**Ring statistics in the moments of the density of states**

The moments of a one-orbital band count closed walks on the bond network. This guide derives the count up to six steps and uses it to compare graphene with an amorphous carbon monolayer. At each "Predict" prompt, cover the lines below it and commit to an answer first.

**1. Premises and conventions**

(a) The network has N sites, finite in number, with periodic boundary conditions. Each site is bonded to z different sites. No site is bonded to itself, and no pair of sites shares more than one bond.

(b) Each site i carries one orbital |i⟩, and these orbitals are orthonormal. All site energies are equal and define the energy zero. Bonded sites are coupled by the same real hopping V, and other pairs are not coupled. Hence H = V A, where the adjacency matrix A has Aᵢⱼ = 1 for bonded sites and 0 otherwise.

(c) A k-ring is a closed path through k different sites, each bonded to the next and the last to the first. It counts once, whatever its starting site or direction. The number of k-rings divided by N is nₖ.

(d) There are no 3-rings and no 4-rings.

The density of states per site and per spin is D(E) = (1/N) Σₐ δ(E − Eₐ), where Eₐ are the N eigenvalues of H. Its integral over energy is 1.

The band need not come from s orbitals. In a flat carbon sheet, the p orbital perpendicular to the plane is odd under reflection in that plane, while the s and in-plane p orbitals are even. The two groups therefore do not mix, and the perpendicular orbitals form a one-orbital band. Premise (b) further takes these orbitals to be orthonormal, with equal site energies, equal real hopping on all bonds and no coupling between other pairs.

**2. From energies to walks**

The nth moment is

Mₙ = ∫ Eⁿ D(E) dE = (1/N) Σₐ Eₐⁿ = (1/N) Tr Hⁿ.

The last equality holds because the trace of Hⁿ is the sum of its eigenvalues. Inserting H = V A gives

Mₙ = Vⁿ μₙ, with μₙ = (1/N) Tr Aⁿ.

Predict: what does a diagonal element of Aⁿ count?

Write it out as a sum over intermediate sites:

(Aⁿ)ᵢᵢ = Σ Aᵢⱼ Aⱼₖ … Aₗᵢ, with n factors.

A term equals 1 if every successive pair is bonded, and 0 otherwise. The element is therefore the number of closed n-step walks that start and end at i. Averaging over i shows that μₙ is the number of closed n-step walks per site.

A walk may reverse and may reuse bonds. This is why μₙ contains more than rings.

**3. Sorting the walks**

Collect the bonds that a closed walk uses. Either they contain a ring or they do not.

*No ring.* The used bonds are connected and form a tree. Removing one bond of a tree separates it into two parts, so a closed walk crosses that bond equally often in each direction. The number of steps is then even.

*A ring of k bonds.* The walk uses each of these bonds at least once, so n ≥ k. By premise (d), k ≥ 5. No closed walk with n ≤ 4 can therefore contain a ring.

Predict: can a six-step walk contain a 5-ring and spend its spare step elsewhere?

It cannot. In a closed walk each arrival at a site is paired with a departure, so the number of step-ends at every site is even. Going once over the five ring bonds accounts for two step-ends at each ring site. Subtracting them leaves even numbers everywhere. The one remaining step, however, has a single end at each of two different sites, which is odd. This contradiction excludes the case.

Two kinds of walk remain up to n = 6: walks on trees, for even n, and walks that use each bond of an n-ring once, for n = 5 or 6.

**4. Counting the tree walks**

Let h be the number of bonds between the walker and its starting site, measured along the tree of used bonds. Each step is either up (U), which raises h by one, or down (D), which lowers it by one.

- A step U from the starting site has z choices.
- A step U from any other site has z − 1 choices, because the bond leading back is excluded.
- A step D has one choice, the bond leading back.

These rules produce every tree walk. They also produce nothing else for n ≤ 6: each U is matched by a D over the same bond, so at most three different bonds are used, too few for a ring. Each walk fixes its own pattern and choices, so none is counted twice.

Two steps allow the pattern UD, with z walks:

μ₂ = z.

Predict: which patterns occur with four steps?

- UDUD: z · z
- UUDD: z(z − 1)

No ring walk has four steps, so

μ₄ = z² + z(z − 1) = z(2z − 1).

Predict: list the six-step patterns before reading on. The height may never fall below zero and must end at zero.

- UDUDUD: z³
- UDUUDD: z · z(z − 1)
- UUDDUD: z(z − 1) · z
- UUDUDD: z(z − 1)²
- UUUDDD: z(z − 1)²

In the fourth pattern the walker returns to height 1 and then chooses again among z − 1 upward bonds, including the one it has just used. The fifth pattern has the same product because its second and third upward steps each have z − 1 choices.

Add the five entries and call the sum T₆:

T₆ = z[z² + 2z(z − 1) + 2(z − 1)²]
= z[z² + 2z² − 2z + 2z² − 4z + 2]
= z(5z² − 6z + 2).

**5. Adding the ring walks**

Take a walk that uses each bond of a k-ring once. At every ring site it arrives over one ring bond and must leave over the other, so it runs once around the ring.

Predict: how many such walks does one k-ring supply?

There are k starting sites and two directions, which makes 2k walks. Per site of the network this gives 2k nₖ.

For n = 5 there are no tree walks, because 5 is odd:

μ₅ = 10 n₅.

For n = 6 both kinds contribute:

μ₆ = z(5z² − 6z + 2) + 12 n₆.

The lower odd moments vanish. There is no closed one-step walk, and a closed three-step walk would need a 3-ring. Hence μ₁ = μ₃ = 0.

**6. What the odd moments say**

A network is bipartite if its sites can be divided into two classes such that every bond joins different classes.

Predict: what does this do to a closed walk with an odd number of steps?

Every step changes the class, so after an odd number of steps the walker is in the wrong class to have returned. All odd moments of a bipartite network are therefore zero.

Conversely, by König's theorem a network that is not bipartite contains a ring of some odd length k. That ring supplies 2k closed walks of k steps. Since no walk counts negatively, μₖ ≥ 2k/N > 0. Thus all odd moments vanish if and only if the network is bipartite.

One vanishing odd moment is a weaker statement: μ₅ = 0 says that there are no 5-rings, and leaves longer odd rings open.

The sign of the hopping enters through M₅ = V⁵ μ₅. For V < 0, a network with 5-rings has M₅ < 0. Its density of states cannot be symmetric about E = 0, since symmetry would make M₅ zero.

**7. Rings in a threefold-coordinated sheet**

Now set z = 3. Draw the periodic sheet on a torus without crossing bonds, so that it divides the torus into P polygons, each a simple disc. There are B = 3N/2 bonds, because each bond has two ends. Euler's theorem for the torus reads

N − B + P = 0, hence P = N/2.

Let pₖ be the fraction of polygons with k sides. Every bond is a side of two polygons, counted with multiplicity, so the total number of sides is 2B = 3N = 6P. Therefore

Σₖ k pₖ = 6.

Predict: if the polygons have 5, 6 or 7 sides, how are p₅ and p₇ related?

The mean excess over six must vanish: −p₅ + p₇ = 0. Hence p₇ = p₅ and p₆ = 1 − 2p₅.

Add one further premise for the sheet: every 5-ring and every 6-ring is the boundary of one polygon. Then nₖ = pₖ P/N = pₖ/2 for k = 5 and 6, and

μ₅ = 5 p₅,
μ₆ = T₆ + 6 p₆ = T₆ + 6(1 − 2p₅).

Predict: rotate one bond in graphene so that four hexagons become two pentagons and two heptagons, under the same premises. How do the moments change?

The two new 5-rings raise μ₅ by 2 · 10/N. The four lost 6-rings lower μ₆ by 4 · 12/N. The heptagons do not enter, since walking around one takes seven steps.

**8. An independent check for graphene**

The honeycomb lattice has two sites per cell. Each site of one class is bonded to the other-class site in its own cell and to those in two adjacent cells. With Bloch phases α and β, H couples the two classes through V f, where

f = 1 + exp(iα) + exp(iβ).

The energies are E = ±|V| |f|, so μ₆ is the average of |f|⁶ over the phases. Expand f³: three terms have coefficient 1, six have coefficient 3, and one has coefficient 6, all with different phase factors. In a periodic patch of L × L cells with L > 3, the products of different phase factors average to zero. What remains is the sum of squared coefficients:

μ₆ = 3 · 1² + 6 · 3² + 1 · 6² = 93.

The walk count gives T₆ = 87 for z = 3. Graphene consists of hexagons, so p₆ = 1 and the rings add 6. The two routes agree.

**9. Numerical illustration: graphene and an amorphous monolayer**

Consider a flat model monolayer that satisfies all the premises above. Its pentagon fraction is assumed to be p₅ = 0.25, with an equal fraction of heptagons, which leaves p₆ = 0.5. The hopping in both sheets is assumed to be V = −2.7 eV.

Predict: which of μ₂, μ₄, μ₅ and μ₆ can distinguish the sheets?

| Quantity | Graphene | Amorphous model |
|---|---|---|
| n₅ | 0 | 0.125 |
| n₆ | 1/2 | 0.25 |
| μ₂ | 3 | 3 |
| μ₄ | 15 | 15 |
| μ₅ | 0 | 1.25 |
| μ₆ | 93 | 90 |

The second and fourth moments depend on z alone, so they are identical. In particular, both bands have the root-mean-square width

w = √M₂ = |V|√3 = 4.68 eV.

Dividing the higher moments by powers of w removes the energy scale. For the amorphous model M₅/w⁵ = −0.0802, while graphene has zero. The ratio M₆/w⁶ is 3.33 for the amorphous model and 3.44 for graphene, a reduction of 3.2 percent.

The fifth moment thus registers the pentagons and makes the model's density of states asymmetric. The sixth registers the loss of hexagons.

The plot below shows the ring contributions to the two moments, μ₅ and μ₆ − T₆, against the pentagon fraction for z = 3, with p₇ = p₅ and p₆ = 1 − 2p₅. Starting from graphene at the left edge, μ₅ rises in proportion to p₅, while the ring part of μ₆ falls more steeply and vanishes at p₅ = 1/2, where no hexagons remain. The vertical line marks the amorphous model, p₅ = 0.25.

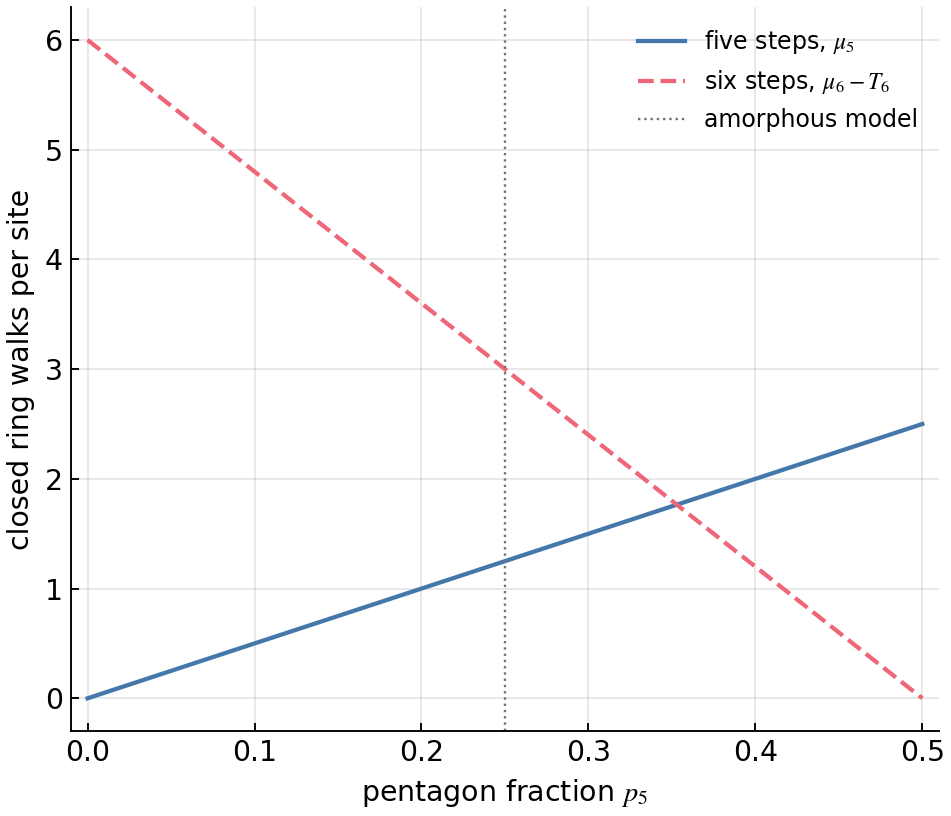

